# How can collinear L + L → L absorption survive when dispersion forbids it?

**Question.** I want the damping of low-frequency longitudinal ultrasound by thermal longitudinal phonons. The three-phonon process is: sound quantum $\mathbf q$ plus thermal phonon $\mathbf k$ gives thermal phonon $\mathbf k+\mathbf q$, all on the longitudinal branch. My thermal phonons have a group velocity slightly below the sound velocity, so I can't satisfy energy conservation at any angle, and the golden rule gives me zero. I have been told that the finite lifetime $\tau$ of the thermal phonons opens the process and produces a rate proportional to $\omega T^4$. How does that come out, with the prefactor, and when does it stop? Numbers for LiF would help.

---

**Answer.** With $d=1-v_g/v$, where $v$ is the sound velocity and $v_g$ the group velocity of the thermal phonons, the rate is

$$\frac1{\tau_L}=\frac{\pi^2\gamma^2\,\omega\,(k_BT)^4}{15\,\rho\,\hbar^3v^5}\Big[\arctan\big(\omega\tau(2-d)\big)-\arctan(\omega\tau d)\Big].$$

Here $1/\tau_L$ is the decay rate of the excess phonon number, and hence of the energy, in the sound mode. The amplitude decays at half this rate.

## Premises

1. The crystal is modelled as an isotropic continuum of density $\rho$ and volume $V$ with periodic boundaries. Only longitudinal phonons are kept, and of their interactions only the process in the question.
2. With the dilatation $S=\nabla\cdot\mathbf u$, the elastic energy density is $\tfrac12\rho v^2S^2-\tfrac13\gamma\rho v^2S^3$.
3. The sound mode has $\omega=vq$ with $q\ll k$, and $\hbar\omega\ll k_BT$.
4. Every thermal phonon has the same relaxation time $\tau$: its excess occupation decays as $e^{-t/\tau}$. Its width is small, $\hbar/\tau\ll k_BT$.
5. The thermal phonons share one value $d$ with $0<d\ll1$. I keep $d$ in the energy mismatch and put $\omega_k=vk$ elsewhere.
6. Thermal phonons are damped independently of each other, so their correlation functions factorise.

The constant $\gamma$ is a Grüneisen parameter. The second derivative of the energy density with respect to $S$ is the modulus $\rho v^2(1-2\gamma S)$. A phonon of fixed wavevector in material coordinates therefore has $\omega_k\propto\sqrt{1-2\gamma S}$, which gives $-\partial\ln\omega_k/\partial S=\gamma$ at $S=0$.

## Step 1: why the sharp golden rule gives zero

Let $\mathbf k'=\mathbf k+\mathbf q$ and let $c$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. To leading order in $q/k$, $\omega_{k'}-\omega_k=\mathbf q\cdot\mathbf v_g=\omega(1-d)c$. The energy mismatch, divided by $\hbar$, is

$$\Delta=\omega+\omega_k-\omega_{k'}=\omega\,[1-(1-d)c].$$

It vanishes at $c=1/(1-d)>1$, which is no real angle. The smallest mismatch is $\omega d$, reached at $c=1$. A delta function in $\Delta$ thus gives zero, while a line of width $1/\tau$ can bridge the gap.

## Step 2: the coupling

Write the displacement as

$$\mathbf u=\sum_{\mathbf k}\sqrt{\frac{\hbar}{2\rho V\omega_k}}\;\hat{\mathbf k}\,\big(a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}+a^\dagger_{\mathbf k}e^{-i\mathbf k\cdot\mathbf r}\big).$$

Taking the divergence gives

$$S=\sum_{\mathbf k}i s_k\big(a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}-a^\dagger_{\mathbf k}e^{-i\mathbf k\cdot\mathbf r}\big),\qquad s_k^2=\frac{\hbar k^2}{2\rho V\omega_k}=\frac{\hbar\omega_k}{2\rho Vv^2}.$$

In $S^3$ the product of the three distinct operators $a^\dagger_{\mathbf k'}$, $a_{\mathbf k}$ and $a_{\mathbf q}$ occurs in 6 orders, and the space integral gives $V$ when $\mathbf k'=\mathbf k+\mathbf q$. The part of the cubic Hamiltonian that we need is

$$H_3=\sum_{\mathbf k}\hbar g_k\,a^\dagger_{\mathbf k'}a_{\mathbf k}a_{\mathbf q}+\text{h.c.},\qquad |g_k|=\frac{2\gamma\rho v^2V}{\hbar}\,s_qs_ks_{k'}.$$

Squaring and inserting the $s$ factors gives

$$|g_k|^2=\frac{\gamma^2\hbar\,\omega\,\omega_k\omega_{k'}}{2\rho Vv^2}\simeq\frac{\gamma^2\hbar\,\omega\,\omega_k^2}{2\rho Vv^2},$$

where the last form uses $q\ll k$.

## Step 3: the rate with damped thermal phonons

Let $F_{\mathbf k}=a^\dagger_{\mathbf k'}a_{\mathbf k}$. The golden rule, with its delta function written as a time integral, gives the absorption and emission rates

$$W_{\rm abs}=\sum_{\mathbf k}|g_k|^2\!\int_{-\infty}^{\infty}\!dt\,e^{i\omega t}\langle F^\dagger_{\mathbf k}(t)F_{\mathbf k}(0)\rangle,\qquad W_{\rm em}=\sum_{\mathbf k}|g_k|^2\!\int_{-\infty}^{\infty}\!dt\,e^{i\omega t}\langle F_{\mathbf k}(0)F^\dagger_{\mathbf k}(t)\rangle.$$

The sound occupation obeys $\dot n_q=-n_qW_{\rm abs}+(n_q+1)W_{\rm em}$, so its excess decays at the rate $1/\tau_L=W_{\rm abs}-W_{\rm em}$.

For a thermal phonon in equilibrium,

$$\langle a^\dagger_{\mathbf k}(t)a_{\mathbf k}(0)\rangle=\int d\varepsilon\,A_k(\varepsilon)\,n(\varepsilon)\,e^{i\varepsilon t},\qquad \langle a_{\mathbf k}(t)a^\dagger_{\mathbf k}(0)\rangle=\int d\varepsilon\,A_k(\varepsilon)\,[n(\varepsilon)+1]\,e^{-i\varepsilon t},$$

with $n(\varepsilon)=1/(e^{\hbar\varepsilon/k_BT}-1)$. The occupation decays as $e^{-t/\tau}$, so the amplitude decays as $e^{-t/2\tau}$. Its Fourier transform is a Lorentzian of half width $1/(2\tau)$ at half maximum:

$$A_k(\varepsilon)=\frac1\pi\,\frac{1/(2\tau)}{(\varepsilon-\omega_k)^2+1/(2\tau)^2}.$$

Factorising the correlation functions and doing the time integral gives

$$\frac1{\tau_L}=2\pi\sum_{\mathbf k}|g_k|^2\int d\varepsilon\,A_k(\varepsilon)A_{k'}(\varepsilon+\omega)\,[n(\varepsilon)-n(\varepsilon+\omega)].$$

The bracket is what remains of $n(\varepsilon)[n(\varepsilon+\omega)+1]-[n(\varepsilon)+1]n(\varepsilon+\omega)$. Since $\hbar\omega$ and $\hbar/\tau$ are small compared with $k_BT$, it becomes $-\omega\,n'(\omega_k)$ for thermal phonons. The factor here is $\omega$, not $\omega_{k'}-\omega_k$: the sound mode supplies the quantum $\hbar\omega$ even when the line centres differ by another amount.

The remaining integral is a convolution of two Lorentzians, whose half widths add to $1/\tau$:

$$\int d\varepsilon\,A_k(\varepsilon)A_{k'}(\varepsilon+\omega)=\frac1\pi\,\frac{1/\tau}{\Delta^2+1/\tau^2}=\frac1\pi\,\frac{\tau}{1+\Delta^2\tau^2}.$$

So the energy delta function is replaced by a Lorentzian whose half width is the population relaxation rate $1/\tau$.

## Step 4: the angular integral

Replace $\sum_{\mathbf k}$ by $\dfrac{V}{4\pi^2}\displaystyle\int_0^\infty k^2dk\int_{-1}^{1}dc$. The cubic coupling has no angular dependence, so the angle enters through $\Delta$ alone. With $y=\omega\tau[1-(1-d)c]$,

$$\frac1\pi\int_{-1}^{1}\frac{\tau\,dc}{1+\omega^2\tau^2[1-(1-d)c]^2}=\frac{1}{\pi\omega(1-d)}\int_{\omega\tau d}^{\omega\tau(2-d)}\frac{dy}{1+y^2}=\frac{B}{\pi\omega(1-d)},$$

$$B=\arctan\big(\omega\tau(2-d)\big)-\arctan(\omega\tau d).$$

The lower limit is forward motion, $c=1$, and the upper limit is backward motion, $c=-1$.

## Step 5: the thermal integral

Collecting factors, and setting $1/(1-d)$ to 1 because $d\ll1$,

$$\frac1{\tau_L}=\frac{\gamma^2\hbar\,\omega}{4\pi^2\rho v^2}\,B\int_0^\infty k^2dk\;\omega_k^2\,[-n'(\omega_k)].$$

Put $x=\hbar\omega_k/k_BT$ and $k=\omega_k/v$. The integral becomes

$$\frac1{v^3}\Big(\frac{k_BT}{\hbar}\Big)^4\int_0^\infty\frac{x^4e^x}{(e^x-1)^2}\,dx=\frac{4\pi^4}{15\,v^3}\Big(\frac{k_BT}{\hbar}\Big)^4.$$

The last step is an integration by parts, which leaves $4\int_0^\infty x^3dx/(e^x-1)=4\pi^4/15$. Multiplying out,

$$\boxed{\;\frac1{\tau_L}=\frac{\pi^2\gamma^2\omega(k_BT)^4}{15\rho\hbar^3v^5}\,B\;}$$

## Step 6: the three regimes

**Short thermal lifetime, $\omega\tau\ll1$.** Both arctangents equal their arguments, so $B\simeq2\omega\tau(1-d)\simeq2\omega\tau$. The rate goes as $\omega^2\tau T^4$.

**The open window, $1\ll\omega\tau\ll1/d$.** The first arctangent tends to $\pi/2$ and the second to zero. Then

$$\frac1{\tau_L}\to\frac{\pi^3\gamma^2\omega(k_BT)^4}{30\,\rho\hbar^3v^5}.$$

The lifetime that opened the process has dropped out, and the $\omega T^4$ law remains.

**Cut-off, $\omega\tau d\gg1$.** Using $\arctan y\simeq\pi/2-1/y$ for both terms,

$$B\simeq\frac1{\omega\tau}\Big(\frac1d-\frac1{2-d}\Big)\simeq\frac1{\omega\tau d}.$$

The rate falls below the $\omega T^4$ law by the factor $2/(\pi\omega\tau d)$. At fixed $T$ it stops growing with $\omega$, and it vanishes for $\tau\to\infty$, which recovers your zero.

## Numbers for LiF

**Density and velocity.** I use the lattice constant $a=$ 4.028 Å (room temperature; compiled value, "Compression behavior of lithium fluoride", NSF PAR) and $C_{11}=$ 113.55 GPa (compiled value, Oses 2018). The rock-salt cube holds four formula units. With masses of 6.94 amu for Li and 18.998 amu for F, the density is $\rho=4(m_{\rm Li}+m_{\rm F})/a^3=$ 2640 kg/m³. The longitudinal velocity along a cube edge is $v=\sqrt{C_{11}/\rho}=$ 6560 m/s, and the isotropic model takes it for all directions.

**Assumed parameters.** Take $T=$ 10 K and a sound frequency of 1 GHz. I assume $\gamma=$ 2 and $\tau=$ 5 ns. For the dispersion I assume the law of a chain of planes, $b=a/2$ apart, with nearest-neighbour springs: $\omega_k=(2v/b)\sin(kb/2)$. Its group velocity is $v\cos(kb/2)$, so for small $kb$

$$d_k=1-\cos\frac{kb}2\simeq\frac{k^2b^2}8.$$

**One value of $d$.** To first order in $d_k$ the bracket $B$ is linear in $d_k$, so the mean of $d_k$ over the thermal weight $x^4e^x/(e^x-1)^2$ is the value to insert. With that weight $\langle x^2\rangle=6!\,\zeta(6)/[4!\,\zeta(4)]=20\pi^2/7$, and therefore

$$d=\frac{5\pi^2}{14}\Big(\frac{b\,k_BT}{\hbar v}\Big)^2.$$

**Result of the model.**

| Quantity | Value |
|---|---|
| $d$ | 0.00569 |
| $\omega\tau$ | 31.4 |
| $1/d$ | 176 |
| $B$ | 1.38 |
| $1/\tau_L$ | 220 s⁻¹ |
| $\tau_L$ | 4.55 ms |
| amplitude attenuation $1/(2v\tau_L)$ | 0.0168 m⁻¹ |

Since $1<\omega\tau<1/d$, the sound lies inside the window. Its edges, $\omega\tau=1$ and $\omega\tau d=1$, are at 31.8 MHz and 5.59 GHz. The rate is 0.877 of the full $\omega T^4$ value. Keeping $d_k$ inside the thermal integral instead of using its mean gives 221 s⁻¹.

The full rate comes closest to the $\omega T^4$ law between the two window edges and drops away below it on either side. Both are plotted against the sound frequency for the model LiF crystal, with $T=$ 10 K, $\gamma=$ 2 and $\tau=$ 5 ns held fixed. Above the upper edge the full rate levels off towards the cut-off limit, 893 s⁻¹.

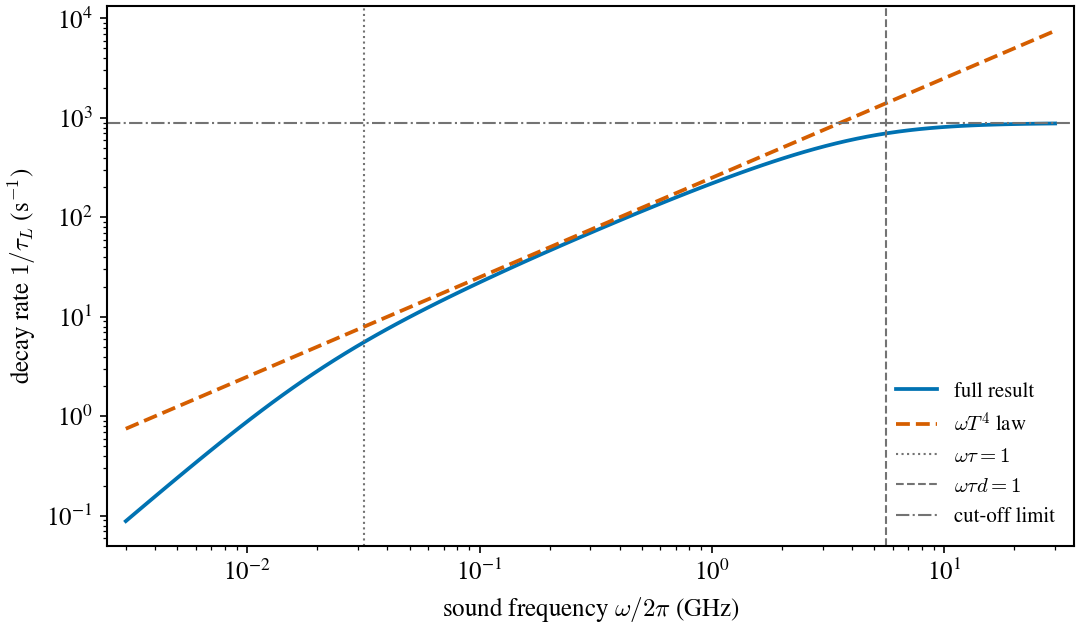

With these assumed parameters, the model LiF crystal therefore absorbs the wave through a process that sharp energy conservation forbids at every angle.